Hyperfine constants of an sp configuration in intermediate coupling (Breit–Wills theory)

An nsn′p configuration has four levels, ³P₀, ³P₁, ³P₂ and ¹P₁. This page derives the magnetic dipole constants A of the three levels with J > 0 from one-electron constants and one mixing angle. The two J = 1 constants depend on the angle, and their sum does not.

1. Premises and conventions

• One s electron and one p electron move outside closed subshells, which contribute nothing to the hyperfine interaction. Other configurations are left out.
• The same radial functions serve all four levels.
• The nucleus has spin I ≠ 0 and a magnetic dipole moment. Its interaction with the electrons is treated to first order within each level J.
• Angular momenta are in units of ħ. All hyperfine constants are energies; values in MHz are these energies divided by h.

The interaction is H_hf = I·T, where T = T_s + T_p is a sum of one-electron vector operators. By the Wigner–Eckart theorem T acts as A J within a level, so H_hf = A I·J and

A = ⟨J M|T_z|J M⟩ / M for M ≠ 0.   (1)

The same theorem applies to one electron with fixed j. It gives T_s = a_s s for the s electron, and T_p = a_1/2 j or a_3/2 j within p₁/₂ or p₃/₂. In addition T_p connects the two p states, through

t = ⟨p₁/₂, m=1/2|T_z|p₃/₂, m=1/2⟩, taken real.   (2)

Write |σ; j m⟩ for the antisymmetrised state with s-electron spin σ = ↑ or ↓ and p electron in |j m⟩. The s and p orbitals are orthogonal, so the exchange terms in the matrix elements of a one-electron operator vanish. T_s therefore acts on σ alone and T_p on |j m⟩ alone, as in a simple product.

2. The level ³P₂

J = 2 can be formed with j = 3/2 but not with j = 1/2, so this level is unmixed. Its state with M = 2 is |↑; 3/2 3/2⟩, where ⟨T_z⟩ = a_s/2 + 3a_3/2/2. Dividing by M = 2 gives

A(³P₂) = a_s/4 + (3/4) a_3/2.   (3)

3. The two J = 1 basis states

For M = 1 the basis states are

|1⟩ = |↑; 1/2 1/2⟩,
|2⟩ = (√3/2)|↓; 3/2 3/2⟩ − (1/2)|↑; 3/2 1/2⟩.   (4)

The first has the largest M that j = 1/2 allows. The second has J = 1 because J₊ annihilates it: J₊ turns its two terms into (√3/2)|↑; 3/2 3/2⟩ and −(√3/2)|↑; 3/2 3/2⟩.

With M = 1, equation (1) reads A = ⟨T_z⟩. The matrix elements are

⟨1|T_z|1⟩ = a_s/2 + a_1/2/2,
⟨2|T_z|2⟩ = (3/4)(−a_s/2 + 3a_3/2/2) + (1/4)(a_s/2 + a_3/2/2) = −a_s/4 + (5/4)a_3/2,
⟨1|T_z|2⟩ = −t/2.   (5)

In the last line T_s drops out because the p states are orthogonal, and the term with ↓ drops out because T_p does not flip σ.

4. Intermediate coupling

Take the real orthonormal combinations

|³P₁⟩ = cos θ |1⟩ + sin θ |2⟩,
|¹P₁⟩ = sin θ |1⟩ − cos θ |2⟩.   (6)

The term labels are names for the two mixed levels. Equation (5) gives

A(³P₁) = cos²θ (a_s + a_1/2)/2 + sin²θ (5a_3/2 − a_s)/4 − t sin θ cos θ,   (7)
A(¹P₁) = sin²θ (a_s + a_1/2)/2 + cos²θ (5a_3/2 − a_s)/4 + t sin θ cos θ.   (8)

These are quadratic forms in the mixing coefficients. In their sum the terms in t cancel and cos²θ + sin²θ = 1, so

A(³P₁) + A(¹P₁) = a_s/4 + (5/4)a_3/2 + a_1/2/2.   (9)

The sum is the trace of the 2 × 2 matrix of T_z, which a rotation of the basis leaves unchanged.

5. The p-electron constants from one parameter

Now treat the p electron nonrelativistically, with spin g-factor 2 and a point nucleus. The contact term vanishes for a p orbital, and

T_p = a_l N, N = l − s + 3 r̂(s·r̂), a_l = (μ₀/4π) 2μ_B g_I μ_N ⟨r⁻³⟩,   (10)

where the nuclear moment is g_I μ_N I and s is here the spin of the p electron.

Label p states by m_l and spin. Lowering |1↑⟩ = |3/2 3/2⟩ gives the first of the following states, and orthogonality gives the second with a choice of sign:

|3/2 1/2⟩ = √(2/3)|0↑⟩ + √(1/3)|1↓⟩,
|1/2 1/2⟩ = −√(1/3)|0↑⟩ + √(2/3)|1↓⟩.   (11)

Let ϑ and φ be the polar angles of r̂. Then

N_z = l_z − s_z + 3 cos ϑ [s_z cos ϑ + (1/2) sin ϑ (e^(−iφ) s₊ + e^(iφ) s₋)].

The average of cos²ϑ is 3/5 for m_l = 0 and 1/5 for m_l = 1. Hence

⟨0↑|N_z|0↑⟩ = −1/2 + (3/2)(3/5) = 2/5,
⟨1↓|N_z|1↓⟩ = 1 + 1/2 − (3/2)(1/5) = 6/5.

With Y₁₀ = √(3/4π) cos ϑ and Y₁₁ = −√(3/8π) sin ϑ e^(iφ), the remaining element is

⟨0↑|N_z|1↓⟩ = −(3/2) · (3/(2√2)) ∫ x²(1 − x²) dx = −3√2/10,

where x = cos ϑ runs from −1 to 1 and the integral is 4/15.

Inserting the states (11):

⟨1/2 1/2|N_z|1/2 1/2⟩ = 2/15 + 12/15 + 6/15 = 4/3,
⟨3/2 1/2|N_z|3/2 1/2⟩ = 4/15 + 6/15 − 6/15 = 4/15,
⟨1/2 1/2|N_z|3/2 1/2⟩ = (√2/3)(6/5 − 2/5) − (1/3)(3√2/10) = √2/6.

The two diagonal elements equal a_j m/a_l with m = 1/2. Therefore

a_1/2 = (8/3)a_l, a_3/2 = (8/15)a_l, t = (√2/6)a_l = (5√2/16)a_3/2.   (12)

6. The mixing angle

Let the electronic Hamiltonian consist of the Coulomb energy and the spin–orbit energy ζ l·s of the p electron, with ζ > 0. The Coulomb energy conserves L and S. Put its zero midway between the terms, so that it is +G for ¹P and −G for ³P, with G > 0.

The pure singlet with M = 1 is |S⟩ = (|↑; 1↓⟩ − |↓; 1↑⟩)/√2, with the p electron labelled by m_l and spin. Inverting (11) gives |1↓⟩ = √(1/3)|3/2 1/2⟩ + √(2/3)|1/2 1/2⟩. The overlaps with (4) are then

⟨1|S⟩ = √(1/3), ⟨2|S⟩ = −(1/√2)[1/(2√3) + √3/2] = −√(2/3).

In the J = 1 space the Coulomb energy is G(2|S⟩⟨S| − 1). The product l·s = [j(j+1) − 2 − 3/4]/2 equals −1 for j = 1/2 and 1/2 for j = 3/2. Adding both parts:

H₁₁ = −ζ − G/3, H₂₂ = ζ/2 + G/3, H₁₂ = −2√2 G/3.   (13)

The states (6) are eigenstates if ⟨¹P₁|H|³P₁⟩ = −(1/2)(H₂₂ − H₁₁) sin 2θ − H₁₂ cos 2θ = 0, which gives

tan 2θ = 8√2 G/(9ζ + 4G), 0 < 2θ < π/2.   (14)

On this branch E(³P₁) − E(¹P₁) = −(H₂₂ − H₁₁) cos 2θ + 2H₁₂ sin 2θ is negative, so ³P₁ is the lower level.

Check at ζ → 0: tan 2θ → 2√2, so cos²θ → 2/3 and |¹P₁⟩ → |S⟩. Equations (7), (8) and (12) then reduce to

A(³P₁) → a_s/4 + a_l, A(¹P₁) → a_l.   (15)

The spin contributions vanish from the singlet, as S = 0 requires.

7. Illustration: a model of 5s5p in ⁸⁷Sr

All four parameters are assumed, so the results belong to the model. The assumed electronic energies, divided by hc, are G = 3500 cm⁻¹ and ζ = 400 cm⁻¹. The assumed hyperfine constants are a_s = −800 MHz and a_l = −30 MHz.

Equation (12) gives a_1/2 = −80.0 MHz, a_3/2 = −16.0 MHz and t = −7.07 MHz. Equation (14) gives cos²θ = 0.7031, which is larger than the value 2/3 at ζ → 0.

Level | A from (3), (7), (8) in MHz | A at ζ → 0 in MHz
³P₂ | -212.0 | -212.0
³P₁ | -252.7 | -230.0
¹P₁ | -7.3 | -30.0

Spin–orbit mixing changes A(³P₁) by -22.7 MHz and A(¹P₁) by 22.7 MHz. The changes are opposite and equal in size, because both columns have the J = 1 sum -260.0 MHz required by (9).

The hyperfine constants A of the two J = 1 levels and their sum are plotted against G, with ζ = 400 cm⁻¹, a_s = −800 MHz and a_l = −30 MHz held fixed. As G grows, A(³P₁) rises and A(¹P₁) falls towards the values listed for ζ → 0, since the mixing angle depends only on the ratio of G to ζ. Their sum stays constant throughout.

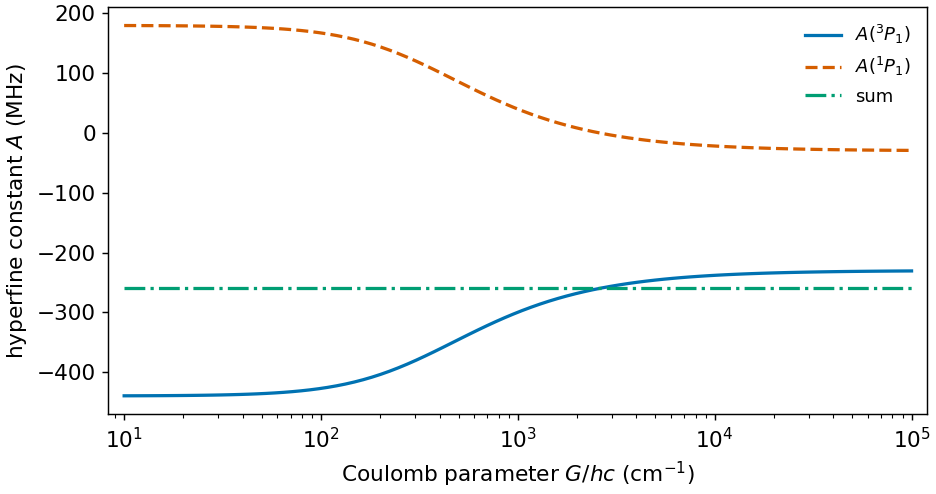

